# Unequal bonds and the deuterium fraction of a mixed anneal

**Student:** The exchange law

$$\frac{[\mathrm{SiD}]}{[\mathrm{SiH}]}=Ky,\qquad y=\sqrt{\frac{p(\mathrm{D_2})}{p(\mathrm{H_2})}},$$

has one constant $K$ for all bonds. Suppose the bonds on the grain boundaries of a polysilicon film differ from one another. Why should the law survive?

**Lecturer:** Let us find where "all bonds are alike" enters, keeping the other premises fixed. The gas is ideal and in equilibrium with the bonds at temperature $T$. The pressures are those of D₂ and H₂ after equilibration with HD. The molecules are classical rigid rotors with one harmonic stretch. The bonds are independent, and each holds one H or one D atom. That atom vibrates harmonically against an immobile silicon atom, in one stretch and two bends of equal frequency. The potential energy is the same for both isotopes, so with $r=m_\mathrm{D}/m_\mathrm{H}$ deuteration divides each frequency by $\sqrt r$.

Write $u=hc\tilde\nu/k_BT$ for a mode of wavenumber $\tilde\nu$ in the light species. The subscripts $s$, $b$ and $g$ mark the bond stretch, the bend and the gas stretch. With energy counted from the potential minimum, a mode has the partition function $q(u)=1/[2\sinh(u/2)]$. Deuteration multiplies it by $\sqrt r\,f(u)$, where

$$f(u)=\frac{\sinh(u/2)}{\sqrt r\,\sinh\!\big(u/(2\sqrt r)\big)}$$

is the reduced partition-function ratio.

Bond $i$, with well depth $E_i$, holds H with the statistical weight $\lambda_\mathrm{H}\,e^{E_i/k_BT}q(u_{s,i})\,q(u_{b,i})^2$, where $\lambda_\mathrm{H}=e^{\mu_\mathrm{H}/k_BT}$. At equilibrium the chemical potential $\mu_\mathrm{H}$ is half that of H₂, so $\lambda_\mathrm{H}^2=p(\mathrm{H_2})/(k_BT\,z_{\mathrm{H_2}})$, with $z$ the molecular partition function per volume. The same holds for D. Nuclear-spin factors cancel between bond and gas and are omitted, and both molecules have symmetry number 2. Translation, rotation and vibration then give

$$\frac{z_{\mathrm{D_2}}}{z_{\mathrm{H_2}}}=r^{3/2}\cdot r\cdot\sqrt r\,f(u_g)=r^3f(u_g).$$

The square root of $r^3$ cancels the $r^{3/2}$ from the three bond modes. The probability $\theta_i$ that bond $i$ holds D therefore obeys

$$\frac{\theta_i}{1-\theta_i}=K_i\,y,\qquad K_i=\frac{f(u_{s,i})\,f(u_{b,i})^2}{\sqrt{f(u_g)}}.\tag{1}$$

**Student:** The well depth has disappeared. Shouldn't a strained, weak bond behave differently?

**Lecturer:** The factor $e^{E_i/k_BT}$ multiplies both weights and cancels, so bonds differ in $K_i$ through their frequencies alone. Equation (1) holds bond by bond. The assumption enters at the next step, the average $\langle\cdot\rangle$ over bonds:

$$\frac{[\mathrm{SiD}]}{[\mathrm{SiH}]}=\frac{\langle\theta\rangle}{1-\langle\theta\rangle}\equiv K_\mathrm{eff}\,y.\tag{2}$$

If all $K_i$ equal $K$, then $K_\mathrm{eff}=K$. Otherwise we have to do the average.

**Student:** Before that, can't I at least say that $K$ exceeds one if deuteration removes more zero-point energy per atom from the bond than from the molecule?

**Lecturer:** That criterion belongs to the cold limit. When every $u$ is large, (1) becomes

$$\ln K\simeq\tfrac12\big(1-r^{-1/2}\big)\big(u_s+2u_b-\tfrac12u_g\big)-\tfrac54\ln r,$$

and the zero-point term, which grows as $1/T$, decides the sign as $T\to0$. When every $u$ is small, $\ln f\simeq(1-1/r)u^2/24$, and

$$\ln K\simeq\tfrac1{24}\big(1-r^{-1}\big)\big(u_s^2+2u_b^2-\tfrac12u_g^2\big).$$

So $K$ tends to one when hot, from the side set by the squared frequencies.

Take $m_\mathrm{H}$ = 1.008 amu and $m_\mathrm{D}$ = 2.014 amu. For a model grain boundary assume mean wavenumbers $\tilde\nu_s$ = 2100 cm⁻¹ and $\tilde\nu_b$ = 650 cm⁻¹, and for the model gas assume $\tilde\nu_g$ = 4400 cm⁻¹. The frequency bracket is then positive in the cold formula and negative in the hot one. At 500 °C, or 773.15 K, equation (1) with the mean wavenumbers gives $K_0$ = 0.908. This is below one, although the zero-point energy favours D on the bond.

**Student:** Now let the bonds differ. If the frequencies scatter symmetrically, won't the errors cancel?

**Lecturer:** They cancel at first order. Let $u_s$ and $u_b$ deviate from their means by $\delta_s$ and $\delta_b$, independently and symmetrically, with small standard deviations $\sigma_s$ and $\sigma_b$. The two bends of a bond still share one frequency. Put $\varphi=\ln f$, so that

$$\varphi'=\frac12\coth\frac u2-\frac1{2\sqrt r}\coth\frac{u}{2\sqrt r},$$

$$\varphi''=\frac{1}{4r\sinh^2\!\big(u/(2\sqrt r)\big)}-\frac{1}{4\sinh^2(u/2)}.$$

With the derivatives taken at the means, $\ell=\ln(K_i/K_0)$ is

$$\ell=\varphi_s'\delta_s+2\varphi_b'\delta_b+\tfrac12\varphi_s''\delta_s^2+\varphi_b''\delta_b^2+\dots$$

To second order in the widths, its mean $A$ and mean square $V$ are

$$A=\tfrac12\varphi_s''\sigma_s^2+\varphi_b''\sigma_b^2,\qquad V=(\varphi_s')^2\sigma_s^2+4(\varphi_b')^2\sigma_b^2.\tag{3}$$

Next, (1) gives $\theta=K_0ye^{\ell}/(1+K_0ye^{\ell})$. Its first derivative with respect to $\ell$ is $\theta(1-\theta)$, and its second is $\theta(1-\theta)(1-2\theta)$. Expand about $\theta_0=K_0y/(1+K_0y)$ and average:

$$\langle\theta\rangle-\theta_0=\theta_0(1-\theta_0)\Big[A+\big(\tfrac12-\theta_0\big)V\Big].$$

A small change in $\theta$ changes $\ln[\theta/(1-\theta)]$ by that amount divided by $\theta(1-\theta)$. Hence the first correction is

$$\Delta\equiv\ln\frac{K_\mathrm{eff}}{K_0}=A+\big(\tfrac12-\theta_0\big)V.\tag{4}$$

The odd moments of the deviations vanish, so the remainder is of fourth order in the widths.

**Student:** That looks like a new value for the constant. Has anything happened to the law itself?

**Lecturer:** The term $A$ does just rescale the constant. The term in $V$ depends on the gas through $\theta_0$, so it alters the square-root dependence. You can see this without expanding. From (1), $d\theta_i/d\ln y=\theta_i(1-\theta_i)$, whose average is $\langle\theta\rangle(1-\langle\theta\rangle)-\operatorname{Var}\theta$, with $\operatorname{Var}\theta$ the variance over bonds. The pressure exponent is therefore

$$n\equiv\frac{d\ln([\mathrm{SiD}]/[\mathrm{SiH}])}{d\ln[p(\mathrm{D_2})/p(\mathrm{H_2})]}=\frac12\left[1-\frac{\operatorname{Var}\theta}{\langle\theta\rangle(1-\langle\theta\rangle)}\right].\tag{5}$$

Any spread in $K_i$ puts $n$ below $1/2$, so $K_\mathrm{eff}$ falls as $y$ rises. To second order, $\tfrac12-n=\tfrac12\theta_0(1-\theta_0)V$.

For $y\to0$ we have $\theta_i\simeq K_iy$, so $K_\mathrm{eff}\to\langle K\rangle$. For $y\to\infty$ we have $1-\theta_i\simeq1/(K_iy)$, so $K_\mathrm{eff}\to1/\langle1/K\rangle$. Since the fall between these limits is monotonic,

$$\frac1{\langle1/K\rangle}\le K_\mathrm{eff}\le\langle K\rangle\tag{6}$$

at every gas composition, for narrow and wide distributions alike.

**Student:** How large is the correction for our film?

**Lecturer:** Anneal it at 500 °C in D₂ with some residual hydrogen, at $p(\mathrm{D_2})/p(\mathrm{H_2})$ = 100. Assume standard deviations of 50 cm⁻¹ for the stretch and 100 cm⁻¹ for the bend. The model then gives:

| Quantity | Value |
|---|---|
| Deuterium fraction for identical bonds, $\theta_0$ | 0.901 |
| Mean shift $A$ | 0.00136 |
| Mean square $V$ | 4.50 × 10⁻⁴ |
| Composition term $(\tfrac12-\theta_0)V$ | −1.80 × 10⁻⁴ |
| Correction $\Delta$ | 0.00118 |
| Change in deuterium fraction, $\langle\theta\rangle-\theta_0$ | 1.05 × 10⁻⁴ |
| Drop in the exponent, $\tfrac12-n$ | 2.01 × 10⁻⁵ |

The ratio $[\mathrm{SiD}]/[\mathrm{SiH}]$ rises by 0.12 %. The mean shift outweighs the composition term, and the bends supply 95 % of that shift. The correction amounts to 1.2 % of $|\ln K_0|$, the isotope effect that it corrects.

**Student:** You truncated a series, and you chose the widths. Why should I trust that number?

**Lecturer:** Test the truncation on four equally common kinds of bond, with each wavenumber one standard deviation above or below its mean. This population has the same variances. Summing (1) and (2) directly gives $\Delta$ = 0.001178, against 0.001178 from (4). For the same population, (6) confines $\Delta$ between 0.00113 and 0.00158 whatever the gas composition.

The correction falls in one smooth step from the upper bound in (6) to the lower as the gas grows richer in deuterium, whereas a single exchange constant would give a horizontal line. The plot shows $\Delta$ against $p(\mathrm{D_2})/p(\mathrm{H_2})$ at 500 °C, with the widths held at 50 cm⁻¹ for the stretch and 100 cm⁻¹ for the bend. Equation (4) follows the direct sum over the four kinds of bond closely throughout, and our anneal lies near the foot of the step.

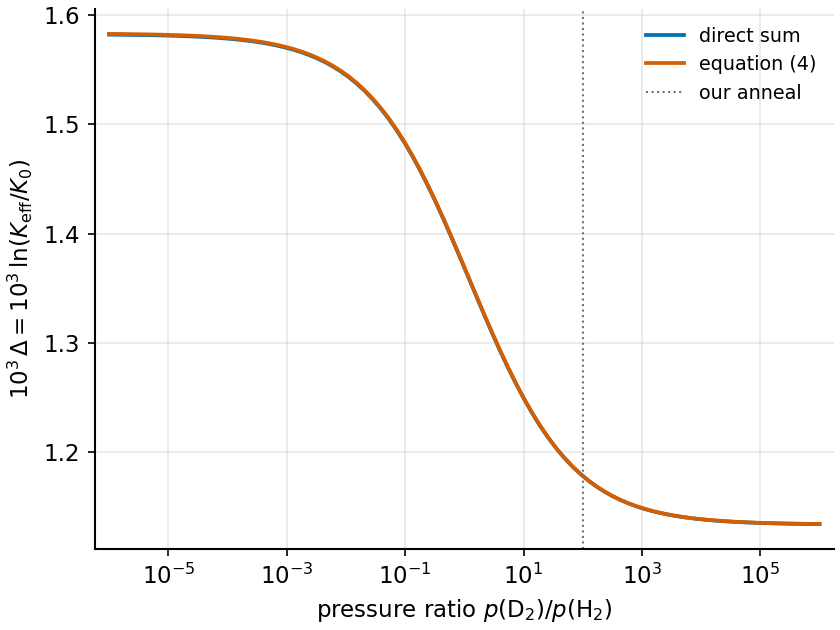

The widths are the model's, and by (3) and (4) doubling both of them quadruples $\Delta$ at this order. With the widths we assumed, for occupied, independent, harmonic bonds in exchange equilibrium, treating all bonds as alike underestimates a deuterium fraction of 0.901 by 1.1 × 10⁻⁴.